Dear Marta,

You asked when a reverse-biased junction breaks down if holes ionise more readily than electrons. If k = αₙ/αₚ is the same throughout the depletion layer, breakdown occurs when the integral of αₚ across the layer reaches ln(1/k)/(1 − k), whichever carrier starts the avalanche. Here is the derivation, followed by a model layer for 4H-SiC along [11-20].

PREMISES AND CONVENTIONS

The layer extends from x = 0 (p side) to x = W (n side), and everything varies along x alone. Electrons drift towards +x and holes towards −x. Jₙ(x) and Jₚ(x) are the magnitudes of the two current densities; both currents flow in the same electrical direction, so the total is J = Jₙ + Jₚ.

The ionisation rate αₙ is the mean number of pairs that one electron creates per unit path along x; αₚ is the same for a hole. I assume that

(a) the state is steady;
(b) impact ionisation is the sole source of carriers inside the layer, and there is no recombination;
(c) the rates are given functions of position, unaffected by the current;
(d) αₙ(x) = k αₚ(x), with one constant k between 0 and 1.

The rate αₚ(x) itself may vary with position in any integrable way.

THE CURRENT EQUATION

In a slice of thickness dx, electrons create αₙJₙdx/q pairs per unit area and time, and holes create αₚJₚdx/q. Each pair adds one electron to the flow towards +x and one hole to the flow towards −x. Therefore

dJₙ/dx = αₙJₙ + αₚJₚ,
dJₚ/dx = −(αₙJₙ + αₚJₚ).   (1)

The sum of the two lines is zero, so J does not depend on x. Insert Jₚ = J − Jₙ and αₙ = kαₚ into the first line:

dJₙ/dx = αₚ[J − (1 − k)Jₙ].   (2)

Now define the accumulated hole ionisation integral

u(x) = ∫₀ˣ αₚ dx′,   I = u(W).

Since du/dx = αₚ, multiplying (2) by exp[(1 − k)u] and moving the Jₙ term to the left gives

d/dx {Jₙ exp[(1 − k)u]} = J αₚ exp[(1 − k)u] = [J/(1 − k)] d/dx exp[(1 − k)u].

The last step uses the constancy of k. Since J is constant too, integrating from 0 to x, where u(0) = 0, and dividing by the exponential gives

Jₙ(x) = [J/(1 − k)] {1 − exp[−(1 − k)u]} + Jₙ(0) exp[−(1 − k)u].   (3)

The shape of αₚ(x) enters through u alone.

BOUNDARY CONDITIONS AND GAIN

Let an electron current a enter at the p side and a hole current b at the n side:

Jₙ(0) = a,   Jₚ(W) = b, hence Jₙ(W) = J − b.

Write y = exp[−(1 − k)I]. Equation (3) at x = W becomes

J − b = J(1 − y)/(1 − k) + a y.

Collect the terms in J, using 1 − (1 − y)/(1 − k) = (y − k)/(1 − k):

J (y − k)/(1 − k) = b + a y.   (4)

For hole injection alone, a = 0, and the multiplication factor is

Mₚ = J/b = (1 − k)/{exp[−(1 − k)I] − k}.   (5)

For electron injection alone, b = 0, and

Mₙ = J/a = (1 − k)/{1 − k exp[(1 − k)I]}.   (6)

At I = 0 both equal 1, as they must without ionisation.

THE BREAKDOWN CONDITION

As I rises from zero, y falls steadily from 1. The factor y − k in (4) is positive until y reaches k. There J grows without bound for any fixed injection, whether a, b or both are present. With a = b = 0, (4) reads J(y − k) = 0, so a current can sustain itself without injection precisely when y = k. Both views of breakdown therefore give

exp[−(1 − k)I] = k.

Taking the logarithm,

∫₀ᵂ αₚ dx = ln(1/k)/(1 − k).   (7)

To write this as a unit integral, multiply (7) by (1 − k)/ln(1/k), which is constant and may go under the integral. Since (1 − k)αₚ = αₚ − αₙ and 1/k = αₚ/αₙ,

∫₀ᵂ α_eff dx = 1,   α_eff = (αₚ − αₙ)/ln(αₚ/αₙ).   (8)

Where both rates vanish, α_eff is taken as zero. Exchanging αₙ and αₚ changes the sign of both numerator and denominator, so α_eff treats the two carriers alike.

Two limits check the result. As k → 1, the right side of (7) tends to 1, the condition for equal rates. As k → 0 it grows without bound: (5) becomes Mₚ = exp(I), finite for every finite I, because electrons no longer return any holes to the avalanche.

WHAT YOU CAN READ FROM TWO GAIN MEASUREMENTS

The common condition (7) does not make the gains equal below breakdown. Dividing (5) by (6),

Mₚ/Mₙ = exp[(1 − k)I].   (9)

This ratio exceeds 1 for I > 0 and tends to 1/k at breakdown, although each gain diverges. Subtracting 1 from (5) and (6) gives

Mₚ − 1 = (1 − y)/(y − k),   Mₙ − 1 = k(1 − y)/(y − k),

and therefore

k = (Mₙ − 1)/(Mₚ − 1).   (10)

Under premises (a) to (d), the two gains at one bias thus fix k, and (9) then gives I.

A MODEL LAYER FOR 4H-SiC ALONG [11-20]

Let x lie along [11-20], and assume k = 0.3. Equation (7) then requires I = 1.72 at breakdown.

To turn this into a field, take a depletion layer of assumed width W = 5000 nm. Its uniform donor density is chosen so that, at breakdown, the field magnitude falls linearly from F_m at x = 0 to zero at x = W:

F(x) = F_m(1 − x/W).

For the hole rate I assume αₚ = A exp(−B/F), with assumed parameters A = 3 × 10⁶ cm⁻¹ and B = 1.5 × 10⁷ V/cm. The electron rate is kαₚ, so k stays constant although the field varies. The results below belong to this model.

Put s = 1 − x/W and β = B/F_m. Then

I = A W ∫₀¹ exp(−β/s) ds.

Integrate by parts, with s as the integral of 1. The boundary term is exp(−β), and the remaining integral is β∫₀¹ exp(−β/s) ds/s. The substitution t = β/s turns it into βE₁(β), where E₁(β) = ∫ exp(−t) dt/t from β to infinity. Hence breakdown requires

A W [exp(−β) − βE₁(β)] = ln(1/k)/(1 − k).   (11)

The left side decreases with β, because exp(−β/s) does so at every s, and there is a single root. Numerically, β = 4.88, which gives

F_m = B/β = 3.07 × 10⁶ V/cm.

The total potential drop is the area under the linear field:

V_B = F_m W/2 = 769 V.

The gains below breakdown follow from (5) and (6). If I is a fraction f of its breakdown value, then y = k^f, so

Mₚ = (1 − k)/(k^f − k),   Mₙ = k^f Mₚ.

f = 1/2:   Mₚ = 2.83,   Mₙ = 1.55
f = 9/10:   Mₚ = 18.2,   Mₙ = 6.17

Equation (10) returns k = 0.300 from the first pair and 0.300 from the second.

Both curves reach zero at the same point, f = 1, so the two gains diverge together whichever carrier is injected. Plotted are the reciprocal gains 1/Mₚ and 1/Mₙ against f, with k held at 0.3. Between the end points 1/Mₙ lies above 1/Mₚ: at the same bias, injected electrons are multiplied less than injected holes.

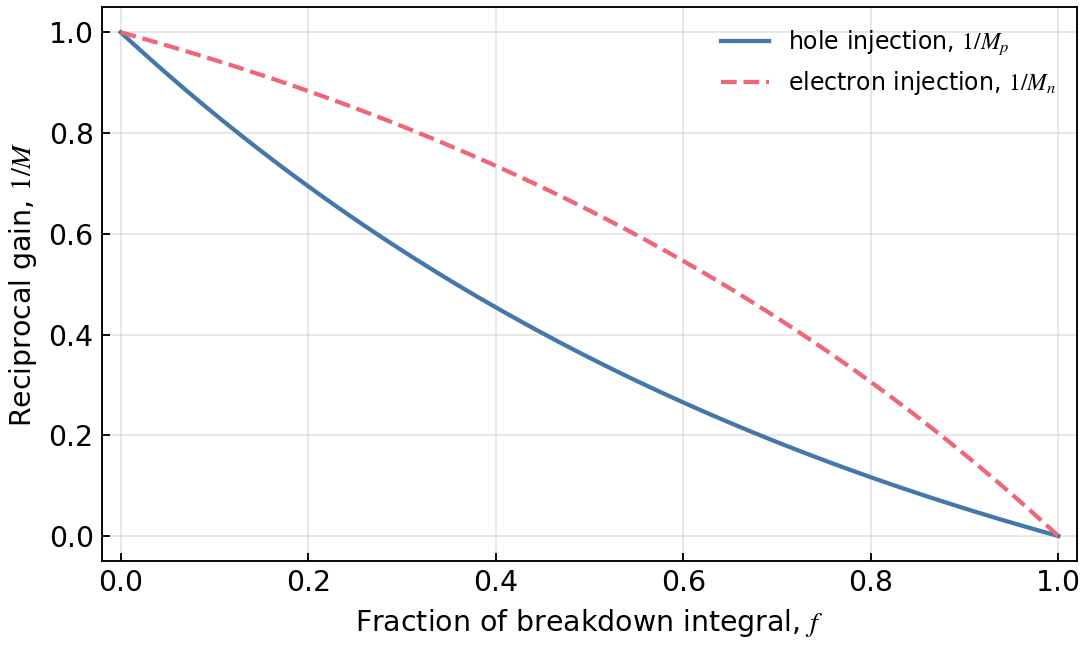

Finally, an energy check. In the self-sustained state Jₙ(0) = 0 and Jₙ(W) = J, so integrating the first line of (1) shows that J/q pairs are created per unit area and time. The field delivers the power JV_B per unit area, hence qV_B = 769 eV per pair. If the field supplies all the energy for ionisation, this must be at least the band gap. The compiled gap of 4H-SiC is 3.26 eV (Deguchi 2016), so the model layer meets this requirement.

Yours,
Henrik